# CO site preference and the position of the $2\pi^*$ level

A functional that places the empty $2\pi^*$ level of CO too low overestimates the energy gained by back-donation from a metal. At weak coupling the error grows with the coupling between molecule and surface, which differs from site to site, so it can change which site has the lowest energy. Both statements are derived below within one model, first by perturbation theory for the many-electron state and then from the determinant of the one-electron resolvent.

## Model and conventions

The molecule stands upright, carbon end down, on the (111) face of an fcc metal such as the wiring metal copper. It occupies a top, bridge or hollow site, labelled $s$, with $N_s=1$, 2 or 3 nearest metal atoms. The nuclei are fixed, the temperature is zero, and one-electron energies are measured from the Fermi level. The adsorption energy is negative for binding and is split as

$$E_s=E_s^0+E_{\mathrm{hyb},s}. \tag{1}$$

Here $E_{\mathrm{hyb}}$ is the change of the ground-state energy when the two degenerate $2\pi^*$ orbitals, at energy $\varepsilon_{2\pi}>0$, are coupled to the metal. The term $E_s^0$ collects $\sigma$ donation, overlap repulsion, electrostatics and dispersion, and is taken to be independent of $\varepsilon_{2\pi}$. The site label is dropped where a single site is meant.

Let $x$ run along a nearest-neighbour bond of the surface, and at the bridge site along the bridged bond. The plane $x=0$ through the molecule is then a mirror plane at all three sites. The orbital $2\pi^*_x$ is odd under this reflection and $2\pi^*_y$ is even, so they couple to disjoint sets of metal states. The orbital index $\alpha=x,y$ and the spin $\tau$ thus define four independent channels. With orthonormal orbitals and a frozen one-electron potential,

$$H=\sum_{\alpha,\tau}\Big[\varepsilon_{2\pi}\,a^\dagger_{\alpha\tau}a_{\alpha\tau}+\sum_k\varepsilon_k\,c^\dagger_{k\alpha\tau}c_{k\alpha\tau}+V_\alpha\sum_k\sqrt{w_k}\,\big(a^\dagger_{\alpha\tau}c_{k\alpha\tau}+c^\dagger_{k\alpha\tau}a_{\alpha\tau}\big)\Big]. \tag{2}$$

The operator $a^\dagger$ creates an electron in a $2\pi^*$ orbital and $c^\dagger$ creates one in a metal state. The metal levels $\varepsilon_k$ form a finite set with none at zero, and the weights obey $\sum_k w_k=1$. Levels and weights are taken to be the same in each channel and at each site, so the site enters through $V_x$ and $V_y$. Define

$$V^2=\frac{V_x^2+V_y^2}{2},\qquad f=\sum_{\varepsilon_k<0}w_k,\qquad \varepsilon_d=\frac1f\sum_{\varepsilon_k<0}w_k\varepsilon_k,\qquad \Delta=\varepsilon_{2\pi}-\varepsilon_d. \tag{3}$$

Thus $f>0$ is the filled fraction of the coupled metal states and $\varepsilon_d$ is the centroid of that filled part. The *narrow-band limit* is the limit in which all filled levels lie at $\varepsilon_d$.

The functional enters through the singlet–triplet gap $D$ of the free molecule, the energy of the triplet with one electron moved from $5\sigma$ to $2\pi^*$ minus that of the singlet ground state. We write $D=\varepsilon_{2\pi}+D_0$, where $D_0$ contains the $5\sigma$ energy, the interaction terms of the excitation and the level shift on adsorption. The generalised gradient approximation (GGA) and the reference description that is to be reproduced are assumed to differ in $\varepsilon_{2\pi}$ and in no other parameter. Then

$$\delta\equiv D_{\mathrm{ref}}-D_{\mathrm{GGA}}=\varepsilon_{2\pi}^{\mathrm{ref}}-\varepsilon_{2\pi}^{\mathrm{GGA}},\qquad \frac{d}{dD}=\frac{d}{d\varepsilon_{2\pi}}. \tag{4}$$

A level that is too low corresponds to $\delta>0$, the case treated here. In expressions that contain $\delta$, the symbol $\Delta$ denotes the GGA value, and the reference value is $\Delta+\delta$.

## The coupling at the three sites

Assume that $2\pi^*_\alpha$ couples like a carbon $p_\alpha$ orbital to the $d$ orbitals of the nearest metal atoms, through two-centre integrals $t_\sigma$ and $t_\pi$. Let $l_{j\alpha}$ be the direction cosine between the axis $\alpha$ and the bond to atom $j$. The $p$ orbital has a component $l_{j\alpha}$ along that bond and a component $(1-l_{j\alpha}^2)^{1/2}$ across it, and the two components couple to orthogonal $d$ orbitals. The sum of squared matrix elements is unchanged by the unitary transformation from atomic orbitals to metal eigenstates, so

$$V_\alpha^2=\sum_{j=1}^{N_s}\big[l_{j\alpha}^2\,t_\sigma^2+(1-l_{j\alpha}^2)\,t_\pi^2\big]. \tag{5}$$

Let $d$ be the metal–metal spacing, $r_s$ the carbon–metal distance and $\theta_s$ the angle between a carbon–metal bond and the surface normal. Then $r_s\sin\theta_s$ equals $0$, $d/2$ and $d/\sqrt3$ at the top, bridge and hollow sites. The sum $\sum_j l_{j\alpha}^2$ vanishes at the top site. At the bridge site it is $2\sin^2\theta_s$ for $x$ and zero for $y$, and at the hollow site it is $\tfrac32\sin^2\theta_s$ for both.

Assume further that $|t_\sigma|=\eta|t_\pi|$ and $|t_\pi|=t_0(r_{\mathrm{top}}/r_s)^p$ with $p>0$. The average of Eq. (5) over $x$ and $y$ becomes

$$V_s^2=N_s\,t_0^2\Big(\frac{r_{\mathrm{top}}}{r_s}\Big)^{2p}\Big[1+\tfrac12(\eta^2-1)\sin^2\theta_s\Big]. \tag{6}$$

For $\eta\ge1$ the bracket is at least 1. The hollow site therefore couples more strongly than the top site whenever $r_{\mathrm{hollow}}/r_{\mathrm{top}}<3^{1/(2p)}$, because the threefold coordination then outweighs the longer bond.

## First derivation: perturbation theory for the many-electron state

### The hybridisation energy

Write $H=H_0+H'$, where $H'$ is the coupling term of Eq. (2). The ground state $|0\rangle$ of $H_0$ has the metal levels below zero filled and all other orbitals empty. It is nondegenerate because no level lies at zero, so Rayleigh–Schrödinger perturbation theory applies.

The operator $H'$ moves one electron between metal and molecule, which gives $\langle0|H'|0\rangle=0$. Acting on $|0\rangle$, the terms $c^\dagger a$ give zero because the $2\pi^*$ orbitals are empty. The terms $a^\dagger c$ give one particle–hole state for each filled metal level in each channel:

$$|k\alpha\tau\rangle=a^\dagger_{\alpha\tau}c_{k\alpha\tau}|0\rangle,\qquad \langle k\alpha\tau|H'|0\rangle=V_\alpha\sqrt{w_k},\qquad \varepsilon_k<0.$$

Such a state lies $\varepsilon_{2\pi}-\varepsilon_k$ above $|0\rangle$. Since $V^2$ is the mean of $V_\alpha^2$ over the four channels, the second-order energy is

$$E^{(2)}=-\sum_{\alpha,\tau}\sum_{\varepsilon_k<0}\frac{V_\alpha^2w_k}{\varepsilon_{2\pi}-\varepsilon_k}=-V^2\sum_{\varepsilon_k<0}\frac{4w_k}{\varepsilon_{2\pi}-\varepsilon_k}. \tag{7}$$

To reduce the sum, put $u=\varepsilon_k-\varepsilon_d$ and use the identity

$$\frac1{\Delta-u}=\frac1\Delta+\frac{u}{\Delta^2}+\frac{u^2}{\Delta^2(\Delta-u)}.$$

Let $\langle\cdots\rangle$ denote the average over filled levels with weights $w_k/f$. The definition of $\varepsilon_d$ gives $\langle u\rangle=0$, and each filled level has $\Delta-u>\varepsilon_{2\pi}$. Hence

$$E^{(2)}=-\frac{4fV^2}{\Delta}(1+\rho),\qquad \rho=\frac1\Delta\Big\langle\frac{u^2}{\Delta-u}\Big\rangle,\qquad 0\le\rho\le\frac{\langle u^2\rangle}{\Delta\,\varepsilon_{2\pi}}. \tag{8}$$

In the narrow-band limit $\rho$ vanishes, and the back-donation energy to second order is

$$\boxed{E_{\mathrm{hyb}}=-\frac{4fV^2}{\varepsilon_{2\pi}-\varepsilon_d}.} \tag{9}$$

### The error and its linearisation

Evaluate Eq. (9) at the reference and at the GGA level and subtract. The term $E_s^0$ cancels, leaving

$$E_{\mathrm{ref},s}-E_{\mathrm{GGA},s}=4fV_s^2\Big(\frac1\Delta-\frac1{\Delta+\delta}\Big)=\frac{4fV_s^2\,\delta}{\Delta(\Delta+\delta)}. \tag{10}$$

The difference is positive, so the GGA overbinds at each site. The factor multiplying $V_s^2$ is common to the sites, so the overbinding is proportional to $V_s^2$ and is largest where Eq. (6) is largest.

Keeping the first order in $\delta$ and using Eq. (4) gives the corrected energy

$$\boxed{E_{\mathrm{corr},s}=E_{\mathrm{GGA},s}+(D_{\mathrm{ref}}-D_{\mathrm{GGA}})\,\frac{dE_s}{dD},\qquad \frac{dE_s}{dD}=S_s\equiv\frac{4fV_s^2}{\Delta^2}.} \tag{11}$$

The gap error belongs to the free molecule, while the dimensionless slope $S_s$ belongs to the site. The linear correction $S_s\delta$ exceeds the difference (10) by the factor $1+\delta/\Delta$.

## Second derivation: the determinant of the resolvent

### The energy to all orders in the coupling

In one channel, Eq. (2) is specified by a real symmetric matrix $h$ with eigenvalues $\lambda_i$. Let $h_0$, with eigenvalues $\lambda_i^0$, be the same matrix at $V_\alpha=0$, and assume that no $\lambda_i$ is zero. The metal exchanges electrons with a reservoir at the Fermi level, so the ground state has the negative levels filled and its energy is

$$\sum_{\lambda_i<0}\lambda_i=\tfrac12\sum_i\big(\lambda_i-|\lambda_i|\big).$$

The coupling is off-diagonal and leaves the trace unchanged. It therefore changes the energy of the channel by $-\tfrac12\sum_i(|\lambda_i|-|\lambda_i^0|)$.

The absolute value has the representation

$$|\lambda|=\frac1\pi\int_0^\infty\ln\Big(1+\frac{\lambda^2}{\omega^2}\Big)\,d\omega, \tag{12}$$

since both sides vanish at $\lambda=0$ and both have unit derivative with respect to $|\lambda|$. Because $\prod_i(\omega^2+\lambda_i^2)=|\det(i\omega-h)|^2$, the energy change of the channel is

$$-\frac1\pi\int_0^\infty\ln\left|\frac{\det(i\omega-h)}{\det(i\omega-h_0)}\right|d\omega.$$

The metal block of $z-h$ is diagonal, and eliminating it by the Schur complement gives

$$\frac{\det(z-h)}{\det(z-h_0)}=1-\frac{V_\alpha^2\,g(z)}{z-\varepsilon_{2\pi}},\qquad g(z)=\sum_k\frac{w_k}{z-\varepsilon_k}. \tag{13}$$

Summing over the two spins and the two orbitals yields

$$E_{\mathrm{hyb}}=-\frac2\pi\sum_\alpha\int_0^\infty\ln\left|1-\frac{V_\alpha^2\,g(i\omega)}{i\omega-\varepsilon_{2\pi}}\right|d\omega. \tag{14}$$

### The slope is the back-donated charge

The diagonal element of the resolvent $(z-h)^{-1}$ on the $2\pi^*$ orbital is the inverse of the same Schur complement:

$$G_\alpha(z)=\frac1{z-\varepsilon_{2\pi}-V_\alpha^2g(z)}=\sum_i\frac{Z_i}{z-\lambda_i}.$$

Here $Z_i$ is the weight of that orbital in eigenstate $i$, and $\sum_iZ_i=1$. For real $\lambda\ne0$,

$$\int_0^\infty\mathrm{Re}\,\frac1{i\omega-\lambda}\,d\omega=-\int_0^\infty\frac{\lambda\,d\omega}{\omega^2+\lambda^2}=-\frac\pi2\,\mathrm{sgn}\,\lambda.$$

The occupation of the orbital in one channel is consequently

$$\sum_{\lambda_i<0}Z_i=\frac12+\frac1\pi\int_0^\infty\mathrm{Re}\,G_\alpha(i\omega)\,d\omega.$$

Now differentiate Eq. (14) with respect to $\varepsilon_{2\pi}$. The derivative of the logarithm is $-\mathrm{Re}\,G_\alpha(i\omega)+\mathrm{Re}\,(i\omega-\varepsilon_{2\pi})^{-1}$, and its second term integrates to $-\pi/2$. With Eq. (4),

$$\frac{dE}{dD}=2\sum_\alpha\Big[\frac12+\frac1\pi\int_0^\infty\mathrm{Re}\,G_\alpha(i\omega)\,d\omega\Big]=n, \tag{15}$$

where $n$ is the total number of electrons in the $2\pi^*$ orbitals. The slope at a site thus equals the number of electrons back-donated at that site, to all orders in the coupling. The tangent to $E_s(D)$ at the GGA gap is

$$E_{\mathrm{corr},s}=E_{\mathrm{GGA},s}+(D_{\mathrm{ref}}-D_{\mathrm{GGA}})\,n_s^{\mathrm{GGA}}. \tag{16}$$

The variational principle bounds the error of this tangent. The reference Hamiltonian equals the GGA Hamiltonian plus $\delta$ times the $2\pi^*$ number operator. Taking the GGA ground state as a trial state for it gives $E_{\mathrm{ref}}\le E_{\mathrm{GGA}}+n^{\mathrm{GGA}}\delta$. Exchanging the two roles gives $E_{\mathrm{GGA}}\le E_{\mathrm{ref}}-n^{\mathrm{ref}}\delta$. Together,

$$0\le n_s^{\mathrm{ref}}\,\delta\le E_{\mathrm{ref},s}-E_{\mathrm{GGA},s}\le n_s^{\mathrm{GGA}}\,\delta. \tag{17}$$

Lowering the level cannot weaken the binding at any coupling strength, and the linear correction is an upper bound on the overbinding.

### Weak coupling

Let $\varepsilon_{\min}$ be the smallest of the $|\varepsilon_k|$. Then $|g(i\omega)|\le1/\varepsilon_{\min}$ and $|i\omega-\varepsilon_{2\pi}|\ge\varepsilon_{2\pi}$, so the logarithm in Eq. (14) has a convergent expansion in $V_\alpha^2$ for all $\omega$ if

$$V_\alpha^2<\varepsilon_{\min}\,\varepsilon_{2\pi}. \tag{18}$$

The leading term, from $\ln|1-\zeta|=-\mathrm{Re}\,\zeta+O(|\zeta|^2)$, is

$$E_{\mathrm{hyb}}=\frac{4}{\pi}V^2\sum_kw_kK_k+O(V^4),\qquad K_k=\int_0^\infty\frac{(\varepsilon_k\varepsilon_{2\pi}-\omega^2)\,d\omega}{(\omega^2+\varepsilon_k^2)(\omega^2+\varepsilon_{2\pi}^2)}.$$

For positive $a$ and $b$, partial fractions give

$$\int_0^\infty\frac{d\omega}{(\omega^2+a^2)(\omega^2+b^2)}=\frac{\pi}{2ab(a+b)},\qquad \int_0^\infty\frac{\omega^2\,d\omega}{(\omega^2+a^2)(\omega^2+b^2)}=\frac{\pi}{2(a+b)}.$$

With $a=|\varepsilon_k|$ and $b=\varepsilon_{2\pi}$,

$$K_k=\frac\pi2\,\frac{\mathrm{sgn}\,\varepsilon_k-1}{|\varepsilon_k|+\varepsilon_{2\pi}}. \tag{19}$$

An empty level has $K_k=0$, and a filled level has $K_k=-\pi/(\varepsilon_{2\pi}-\varepsilon_k)$. In the narrow-band limit the filled weights add up to $f$, so $E_{\mathrm{hyb}}=-4fV^2/\Delta$, which is Eq. (9). Equation (15) then gives $n=4fV^2/\Delta^2$, and Eq. (16) becomes Eq. (11).

### A filled narrow band in closed form

For $f=1$ in the narrow-band limit, $g(z)=1/(z-\varepsilon_d)$. The zeros of Eq. (13) are then

$$\lambda_\pm=\tfrac12(\varepsilon_{2\pi}+\varepsilon_d)\pm\tfrac12\sqrt{\Delta^2+4|V_\alpha|^2},$$

with $\lambda_-\le\varepsilon_d<0$ and $\lambda_+\ge\varepsilon_{2\pi}>0$. The sum of their absolute values is the square root, and its uncoupled value is $\Delta$. Equations (12), (14) and (15) give

$$E_{\mathrm{hyb}}=-\sum_\alpha\Big[\sqrt{\Delta^2+4|V_\alpha|^2}-\Delta\Big],\qquad n=\sum_\alpha\Big[1-\frac{\Delta}{\sqrt{\Delta^2+4|V_\alpha|^2}}\Big]. \tag{20}$$

For $|V_\alpha|<\Delta/2$, each orbital contributes $-2V_\alpha^2/\Delta+2V_\alpha^4/\Delta^3-\cdots$ to the energy, so the fourth-order term is smaller than the second-order term by the factor $V_\alpha^2/\Delta^2$. The occupation in Eq. (20) increases with each $V_\alpha^2$. Since $V_x^2=V_y^2$ at both the top and the hollow site, the more strongly coupled of the two has the larger slope to all orders.

## The site preference

Define $P=E_{\mathrm{hollow}}-E_{\mathrm{top}}$, so that $P<0$ favours the hollow site. Equation (11) gives

$$P_{\mathrm{corr}}=P_{\mathrm{GGA}}+(S_{\mathrm{hollow}}-S_{\mathrm{top}})\,\delta=P_{\mathrm{GGA}}+\frac{4f\,(V_{\mathrm{hollow}}^2-V_{\mathrm{top}}^2)}{\Delta^2}\,\delta. \tag{21}$$

Let the hollow site couple more strongly and let $P_{\mathrm{GGA}}<0$. In the linear form (21), the order of the two sites reverses when $\delta$ exceeds a threshold $\delta_1$. In the form (10), which is of second order in the coupling but not linearised in $\delta$, it reverses when $\delta$ exceeds $\delta_2$, provided that $\delta_1<\Delta$. The thresholds are

$$\delta_1=\frac{-P_{\mathrm{GGA}}}{S_{\mathrm{hollow}}-S_{\mathrm{top}}},\qquad \delta_2=\frac{\delta_1}{1-\delta_1/\Delta}\quad(\delta_1<\Delta). \tag{22}$$

All parameters of the following example are assumed, and its results describe the model, not copper. The assumed geometry has $d$ = 2.5 Å and carbon–metal distances of 1.85 Å (top), 2.0 Å (bridge) and 2.05 Å (hollow). The assumed coupling has $t_0$ = 1 eV, $\eta$ = 2 and $p$ = 3.5. The band is assumed narrow and filled, $f$ = 1, with $\varepsilon_d$ = −2 eV. The GGA level is assumed to lie at 3 eV, which gives $\Delta$ = 5 eV, and the assumed gap error is $\delta$ = 0.5 eV. These values satisfy condition (18) in each channel.

| Quantity | Top | Bridge | Hollow |
|---|---|---|---|
| $V^2$ in eV², Eq. (6) | 1 | 1.84 | 2.55 |
| $E_{\mathrm{hyb}}$ in eV, Eq. (9) | −0.800 | −1.47 | −2.04 |
| $E_{\mathrm{hyb}}$ in eV, Eq. (20) | −0.770 | −1.37 | −1.87 |
| Slope $S$, Eq. (11) | 0.160 | 0.294 | 0.408 |
| Slope $n$, Eq. (20) | 0.143 | 0.237 | 0.314 |
| Correction $S\delta$ in eV | 0.0800 | 0.147 | 0.204 |
| Correction in eV, Eq. (10) | 0.0727 | 0.134 | 0.185 |
| Correction in eV, Eq. (20) | 0.0656 | 0.110 | 0.146 |

The last row is the energy of Eq. (20) at $\Delta+\delta$ minus that at $\Delta$. In all three forms the correction increases from top to bridge to hollow. At second order the hollow site is overbound 2.55 times as much as the top site.

For an assumed $P_{\mathrm{GGA}}$ = −0.05 eV, the corrected preference is 0.074 eV from Eq. (21), 0.063 eV from Eq. (10) and 0.030 eV from Eq. (20). Each value is positive, so the correction puts the top site below the hollow site. The thresholds are $\delta_1$ = 0.202 eV and $\delta_2$ = 0.210 eV, and solving $P=0$ with Eq. (20) gives 0.304 eV.

The curve from Eq. (20) is the last to cross zero in the plot of the corrected preference $P$ against the gap error $\delta$, drawn for the couplings of the table with $\Delta$ = 5 eV and $P_{\mathrm{GGA}}$ = −0.05 eV. It rises most slowly because the higher orders in the coupling reduce the slope more at the hollow site than at the top site. The curves from Eqs. (21) and (10) stay close together, so in this example stopping at second order in the coupling shifts the threshold far more than linearising in $\delta$ does.

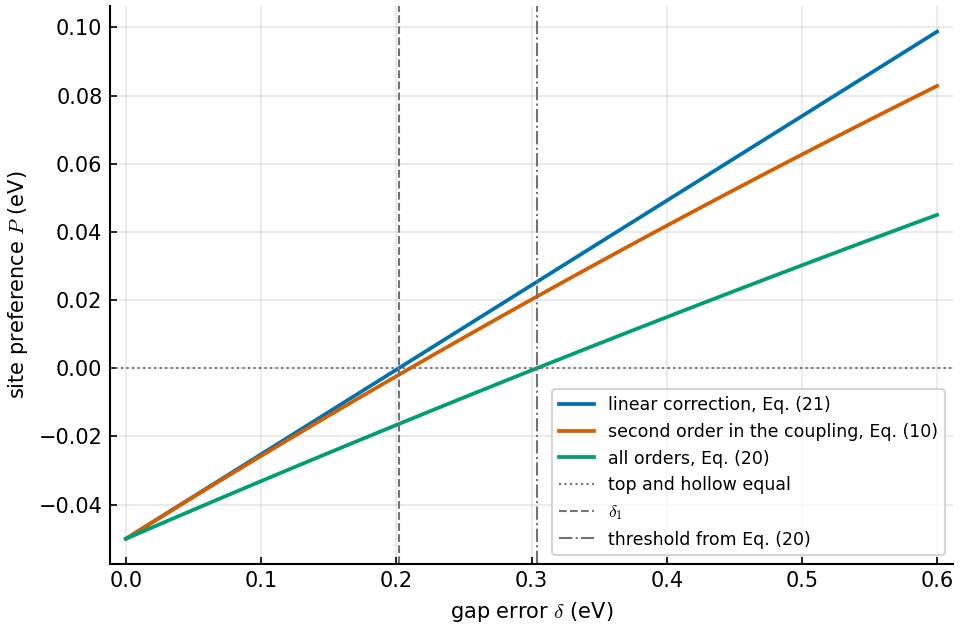

## What each route assumes

**Both routes** use the Hamiltonian (2): fixed nuclei, zero temperature, orthonormal orbitals, a frozen potential and a $2\pi^*$ level above the Fermi level. Both take $E_s^0$ to be independent of that level, and both use Eq. (4) to identify the gap error with the level error. If instead a fraction $\kappa$ of the gap error lies in $\varepsilon_{2\pi}$ and the remainder leaves $E_s$ unchanged, the chain rule multiplies each slope by $\kappa$. An additional error in $E_s^0$ cancels from $P$ if it is the same at both sites, and otherwise its difference adds to $P$. The ranking of the sites rests on the common spectrum $\varepsilon_k$, $w_k$ and on the two-centre couplings (6).

**The perturbative route** assumes a nondegenerate uncoupled ground state and makes three successive reductions.

1. It stops at second order in the coupling. For the filled narrow band the relative size of the next term is $V_\alpha^2/\Delta^2$, which is 0.102 at the hollow site of the example.
2. It replaces the filled levels by their centroid. The relative change of the energy is the quantity $\rho$ bounded in Eq. (8).
3. It stops at first order in the gap error. This overestimates the second-order correction by the fraction $\delta/\Delta$, which is 0.10 in the example.

The overbinding is proportional to $V^2$ as a result of the first reduction, and the correction is linear in $D_{\mathrm{ref}}-D_{\mathrm{GGA}}$ as a result of the third.

**The determinant route** assumes a finite Hamiltonian that is quadratic in the electron operators and has no eigenvalue at the Fermi level. The energy (14), the slope (15) and the bounds (17) need neither weak coupling nor a narrow band, and the bounds do not need a small $\delta$. Applied to the two sites, the bounds give

$$(n^{\mathrm{ref}}_{\mathrm{hollow}}-n^{\mathrm{GGA}}_{\mathrm{top}})\,\delta\le P_{\mathrm{ref}}-P_{\mathrm{GGA}}\le(n^{\mathrm{GGA}}_{\mathrm{hollow}}-n^{\mathrm{ref}}_{\mathrm{top}})\,\delta.$$

In the example these limits are 0.064 eV and 0.097 eV. The lower one exceeds $|P_{\mathrm{GGA}}|$, so the four occupations suffice to establish the reversal.

This route reaches Eqs. (9) and (11) by adding the leading order of the expansion under condition (18) and the narrow-band limit. Under that condition the ratio (13) cannot vanish at $z=0$, so no level crosses the Fermi level as the coupling is switched on. The state followed by perturbation theory is then the ground state whose energy the determinant gives.